MARGIN COMMENTS: ONE FINITE CONTACT ON A VAN DER PAUW DISC

1. What is being compared

A disc of diameter D has uniform, isotropic sheet resistance Rs, ohmic conduction and an insulated rim. Contacts A, B, C and K follow one another around the rim at 90° intervals. A, B and C are points. K is an ideal conductor, centred on its nominal position, with length d measured along the arc.

Two resistances are taken:

R₁ = (V_K − V_C)/I, with current I entering at A and leaving at B
R₂ = (V_A − V_K)/I, with current I entering at B and leaving at C

The inferred sheet resistance R′ is defined by the point-contact relation

exp(−πR₁/R′) + exp(−πR₂/R′) = 1.

Reflection in the diameter BK exchanges A and C. It turns the second measurement into the first with current and voltage both reversed, so R₁ = R₂ = R. Hence R′ = πR/ln 2. The relative error is E = R′/Rs − 1.

2. What dimensions settle, and what they leave open

Ohmic conduction makes every voltage proportional to I·Rs. The remaining quantities are two lengths, so

R′/Rs = F(δ), δ = d/D.

Small or large I and small or large Rs therefore give the same E. These two parameters have no crossover, and the absolute error E·Rs is linear in Rs. The arc d subtends the full angle 2d/D at the centre, so δ is the half-angle of K in radians. The edges of K reach A and C at δ = π/2, which sets the range 0 < δ < π/2.

3. The missing potential problem

Measure the rim angle θ from the centre of K. The conformal map that gives x = tan(θ/2) on the rim takes the disc to the upper half-plane. It puts A at −1, C at +1, B at infinity and K on −s ≤ x ≤ s, where s = tan(δ/2). Conformal maps preserve the potentials and the total currents of a uniform sheet.

A second map, u + 1/u = 2x/s with |u| ≥ 1, turns K into the semicircle |u| = 1. Contacts A and C go to u = −t and u = +t, where

t = (1 + Y)/s, Y = √(1 − s²).

For current entering at A and leaving at B, the potential is

V = −(I·Rs/π)·[Q + ln(s/2)],
Q = ln|u + t| − ln|u + 1/t| + ln|u|.

Each condition can be checked:
• The first term is the source at A.
• On |u| = 1 the first two terms sum to ln t and the third vanishes, so K is an equipotential.
• The two terms centred inside |u| < 1 have opposite strengths, so K carries no net current.
• Q is even under reflection in the real axis, so no current crosses the insulated rim.
• Far away Q tends to ln|u|, so the current I leaves at B.

At K, Q = ln t. At C, Q = ln(2t) − ln(t + 1/t) + ln t. Since t + 1/t = 2/s, the difference is ln(st) = ln(1 + Y). Therefore

R = (Rs/π)·ln(1 + Y),
F(δ) = ln[1 + √(1 − tan²(δ/2))]/ln 2.

This holds over the whole range of δ under the premises of comment 1.

4. Where the minus sign comes from

Without the conductor, the potential in the half-plane is −(I·Rs/π)·ln|x + 1|. Compare the two solutions with the same reference near B, and put L = ln[2/(1 + Y)] > 0. The potential at K rises by (I·Rs/π)·L, while that at C rises by twice as much. The difference V_K − V_C therefore falls by (I·Rs/π)·L. Counting the shift at K alone would give the wrong sign: the conductor also changes the potential at the other probe.

5. Small contact, or large disc at fixed d

Expansion in δ gives

E = −[δ²/(16 ln 2)]·(1 + 25δ²/96 + …).

The leading term is

E ≈ −d²/(16 D² ln 2).

At fixed D the error grows as d². At fixed d it falls as 1/D².

The neglected terms have a definite sign. With w = s²,

d[−ln(1 + Y)]/dw = (1/Y − 1)/(2w),

and both this expression and tan²(δ/2) have power series with no negative coefficients. The leading term therefore understates the magnitude of E for every nonzero δ in the range.

If the quoted length is the chord c = D sin δ, the leading term keeps its form, but the correction changes:

E = −[c²/(16 D² ln 2)]·[1 + 19c²/(32D²) + …].

6. Large contact, or small disc at fixed d

Let h be the arc left between either edge of K and its neighbouring point contact. Then π/2 − δ = 2h/D, and for h << D

R′/Rs = [2√(h/D) − 2h/D + …]/ln 2.

The inferred value vanishes as the square root of the gap, so E tends to −1.

At fixed d, the smallest diameter is D₀ = 2d/π. Writing D = D₀(1 + κ) with κ << 1 gives

R′/Rs = [√(πκ) − πκ/2 + …]/ln 2.

7. Where the regimes meet

Three crossovers answer three different questions. The lengths below are for D = 200 μm.

(a) When does the leading error need correction? Its magnitude must be raised by a fraction 0.1 at δ = 0.591, or d = 118 μm. The first correction alone places this point at δ = 0.620.

(b) Where do the leading small-contact and large-contact forms of R′/Rs cross? Equating them gives

1 − δ²/(16 ln 2) = √(π − 2δ)/ln 2,

with the root δ = 1.41, or d = 282 μm. Both forms give R′/Rs = 0.821 there, while the full formula gives 0.611. The crossing marks a change of scaling, not a point where either form can replace F.

The plot below shows R′/Rs against δ, the only parameter, for the full formula and the two leading forms. The full curve lies below both at their crossing: it has already dropped away from the small-contact form and joins the large-contact form only close to δ = π/2.

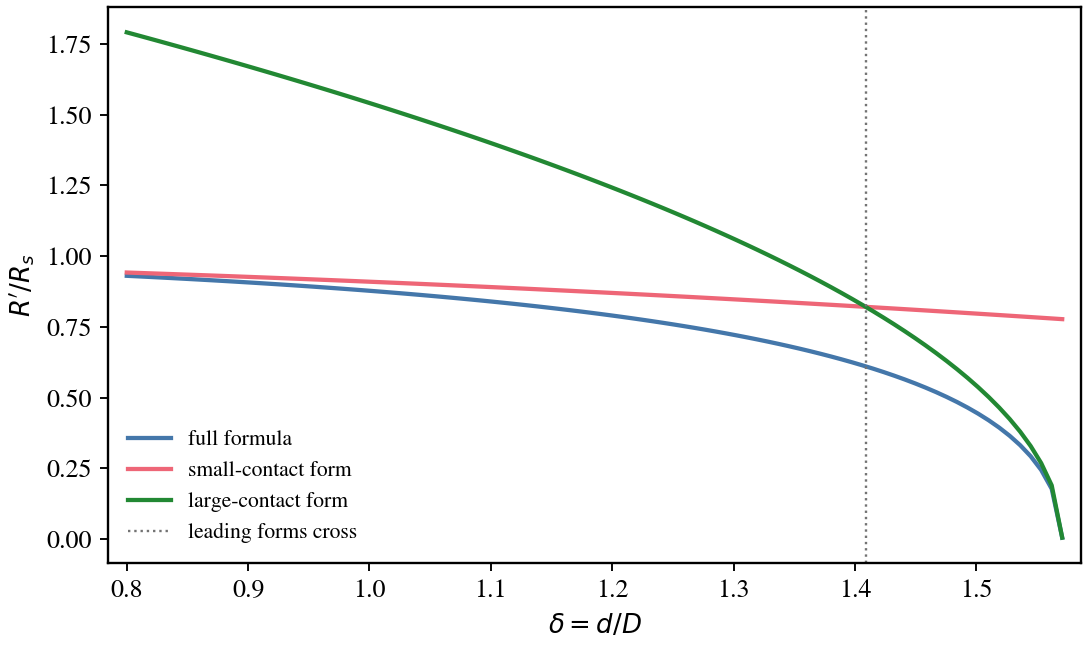

(c) When is the inferred value half the true one? This requires 1 + Y = √2, so

δ = 2 arctan √(2√2 − 2) = 1.48,

or d = 295 μm.

8. The lithographic InGaAs disc

Treat the layer as the uniform sheet of comment 1, with D = 200 μm and d = 20 μm. Then δ = 0.100, and

leading term: E = −0.09017 %
full formula: E = −0.09040 %

For an assumed sheet resistance of 500 Ω, the model's inferred value is low by 0.452 Ω. Reading the same length as a chord changes the full result to −0.09071 %.

Longer contacts on the same disc give:

d (μm) | leading E (%) | full E (%)
100 | −2.25 | −2.41
200 | −9.02 | −12.2
300 | −20.3 | −55.3

9. Turning the error into a layout rule

For a permitted error magnitude ε, with 0 < ε < 1, inversion of F gives

δ_max = 2 arctan √{1 − [2^(1−ε) − 1]²}.

For small ε this becomes δ_max ≈ 4√(ε ln 2), so the required diameter scales as d/√ε. Reducing the permitted error by a factor of four doubles the diameter needed for a given contact.

With ε = 0.001 and d = 20 μm, the full formula requires D ≥ 190 μm. The disc considered here meets that limit. At its fixed diameter, the longest permitted contact is 21.0 μm.